Deuterium-carrier test for methyl radical abstraction: trimethylgallium and arsine in D2

PROBLEM

Trimethylgallium (TMGa) releases methyl radicals into a mixture of arsine and D2. The methane isotopologues CH4 and CH3D are then counted.

Feed and conditions
• temperature T = 750 K, total pressure p = 100 torr
• mole fraction of TMGa: yG = 0.01 %
• mole fraction of AsH3: yA = 1 %
• D2 is the balance: yD = 1 − yA − yG

Assumed model parameters
• kE = 10⁻¹³ cm³ s⁻¹ for CH3 + AsH3
• kD = 5 × 10⁻¹⁶ cm³ s⁻¹ for CH3 + D2
• each TMGa molecule releases ν = 2 methyl radicals before the gas is sampled

Both rate constants are totals per pair of reacting species, so kE covers all three H atoms of AsH3 and kD covers both D atoms of D2.

Tasks
(a) Find the ratio CH4/CH3D at low conversion and the mean lifetime of a methyl radical.
(b) Find the change in the ratio caused by the consumption of arsine.
(c) Two further runs keep T, p, yG and ν but change yA. Their made-up readings, each with a relative uncertainty of 3 %, are:
Run 1: yA = 0.5 %, CH4/CH3D = 0.98
Run 2: yA = 1.5 %, CH4/CH3D = 3.05
Find kE/kD from each run without using the assumed rate constants, and check whether the two values agree.

SOLUTION

Result

At low conversion,

CH4/CH3D = ρ, with ρ = kE [AsH3]₀ / (kD [D2]₀).   (1)

The subscript 0 marks the feed. If the methane formed amounts to a fraction δ of the arsine fed, the ratio becomes

CH4/CH3D = −ρδ / ln[1 − ρδ/(1 + ρ)] − 1 = ρ(1 − δ/2) + terms of order δ².   (2)

Premises

The gas is an ideal mixture, followed in a closed element of constant volume and temperature. Three steps follow the release of methyl:

CH3 + AsH3 → CH4 + AsH2   (rate constant kE)
CH3 + D2 → CH3D + D   (rate constant kD)
D + AsH3 → HD + AsH2

No other step forms or removes methyl (after its release), methane, D atoms or arsine. D atoms react as fast as they form. All released methyl has become methane when the gas is sampled.

Proof of (1)

The two methanes form at the rates

d[CH4]/dt = kE [AsH3][CH3]
d[CH3D]/dt = kD [D2][CH3].

Division removes the methyl concentration:

d[CH4]/d[CH3D] = kE [AsH3] / (kD [D2]).

The time course of methyl release therefore does not enter. At low conversion [AsH3] and [D2] keep their feed values, so the right-hand side is the constant ρ. Integration from zero methane gives (1).

The third step makes HD and no methane. It therefore leaves the two rates above unchanged, but it does consume arsine.

Proof of (2)

Each CH4 costs one AsH3 directly. Each CH3D releases one D atom, which also consumes one AsH3. Every methane molecule of either kind thus costs one arsine molecule. Let u be the total methane formed so far, divided by the arsine fed:

u = ([CH4] + [CH3D]) / [AsH3]₀, so that [AsH3] = [AsH3]₀(1 − u).

With [D2] held at its feed value, the fraction of newly formed methane that is CH3D is

kD [D2]₀ / (kD [D2]₀ + kE [AsH3]) = 1 / [1 + ρ(1 − u)].

Integration from u = 0 to u = δ gives

[CH3D]/[AsH3]₀ = −(1/ρ) ln[1 − ρδ/(1 + ρ)].

The total methane is δ[AsH3]₀. Dividing it by [CH3D] and subtracting 1 gives the logarithmic form of (2).

For the expansion, set a = ρδ/(1 + ρ). Since −ln(1 − a) = a + a²/2 + …, the ratio is

(1 + ρ)/(1 + a/2 + …) − 1 = ρ − (1 + ρ)a/2 + … = ρ − ρδ/2 + …,

which is the second form of (2).

(a) Ratio and lifetime

The total number density is

N = p/(kB T) = 1.333 × 10⁴ Pa / (kB × 750 K) = 1.29 × 10¹⁸ cm⁻³.

The reactant densities are

[AsH3]₀ = yA N = 1.29 × 10¹⁶ cm⁻³
[D2]₀ = yD N = 1.27 × 10¹⁸ cm⁻³.

The two removal rates per methyl radical are

kE [AsH3]₀ = 1290 s⁻¹
kD [D2]₀ = 637 s⁻¹.

Their quotient is the low-conversion ratio:

CH4/CH3D = ρ = 2.020.

The share of CH4 in the total methane is ρ/(1 + ρ) = 66.9 %. The mean methyl lifetime is the reciprocal of the summed removal rates:

τ = 1/(kE [AsH3]₀ + kD [D2]₀) = 0.520 ms.

These values belong to the model with the assumed rate constants.

(b) Effect of arsine consumption

Each TMGa molecule supplies ν methyl radicals, and each radical becomes one methane molecule. Hence

δ = ν yG/yA = 2 × 0.01 % / (1 %) = 2 %.

The logarithmic form of (2) gives

CH4/CH3D = 2.000.

This lies 1.0 % below ρ. The leading correction, δ/2, is 1.0 %.

The premise of constant [D2] can be checked by the same count. Each CH3D consumes one D2 molecule, so the fraction of D2 lost is at most ν yG/yD = 0.020 %.

(c) Rate-constant ratio from the readings

Let r be the measured CH4/CH3D. Solving the first-order form of (2) for the rate constants, with [AsH3]₀/[D2]₀ = yA/yD, gives

kE/kD = r yD / [yA(1 − δ/2)].

Pressure and temperature cancel from the concentration ratio. The units of kE and kD also cancel, so the result is a pure number.

Run 1: δ = 4 %, yD = 99.49 %, kE/kD = 199.0
Run 2: δ = 1.33 %, yD = 98.49 %, kE/kD = 201.6

The two values differ by 1.3 % of the first, which is less than the 3 % uncertainty of a single reading. The readings are therefore consistent with one common kE/kD, as the abstraction model requires. Their mean is

kE/kD = 200.

The two readings are compared with the first-order form of (2), drawn against yA for this mean kE/kD, with yG = 0.01 % and ν = 2 held fixed. Both lie close to the single curve, which rises nearly in proportion to yA.

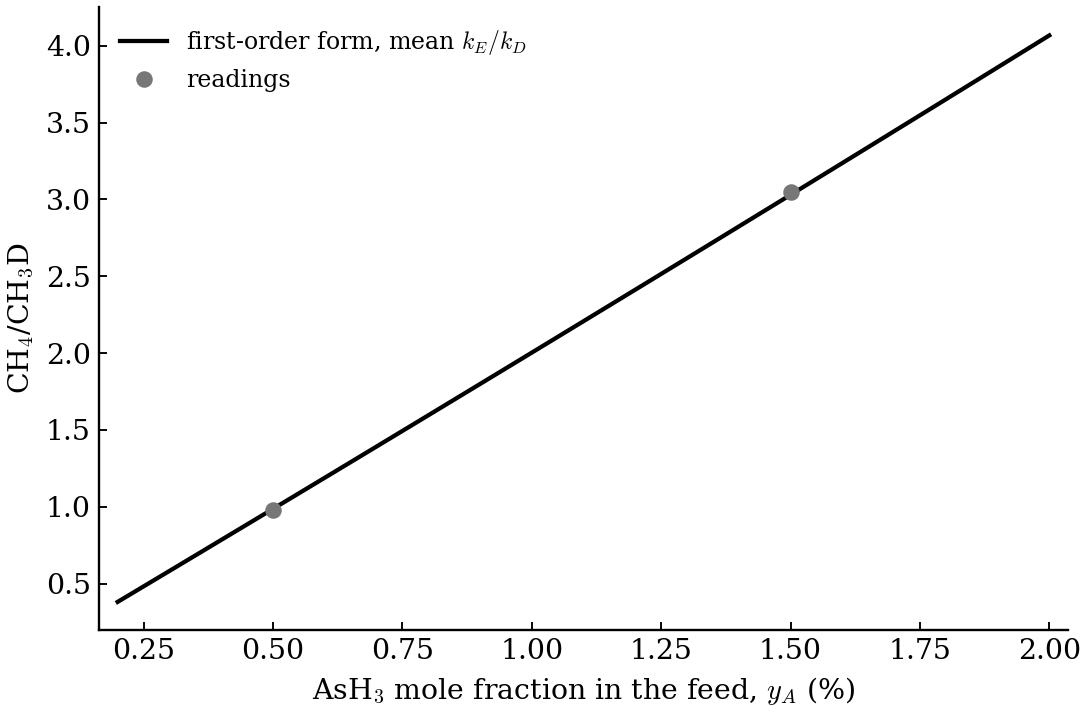

ANSWERS

(a) CH4/CH3D = 2.02; τ = 0.520 ms.
(b) Arsine consumption lowers the ratio to 2.00.
(c) The runs agree within the stated uncertainty, with a mean kE/kD of 200.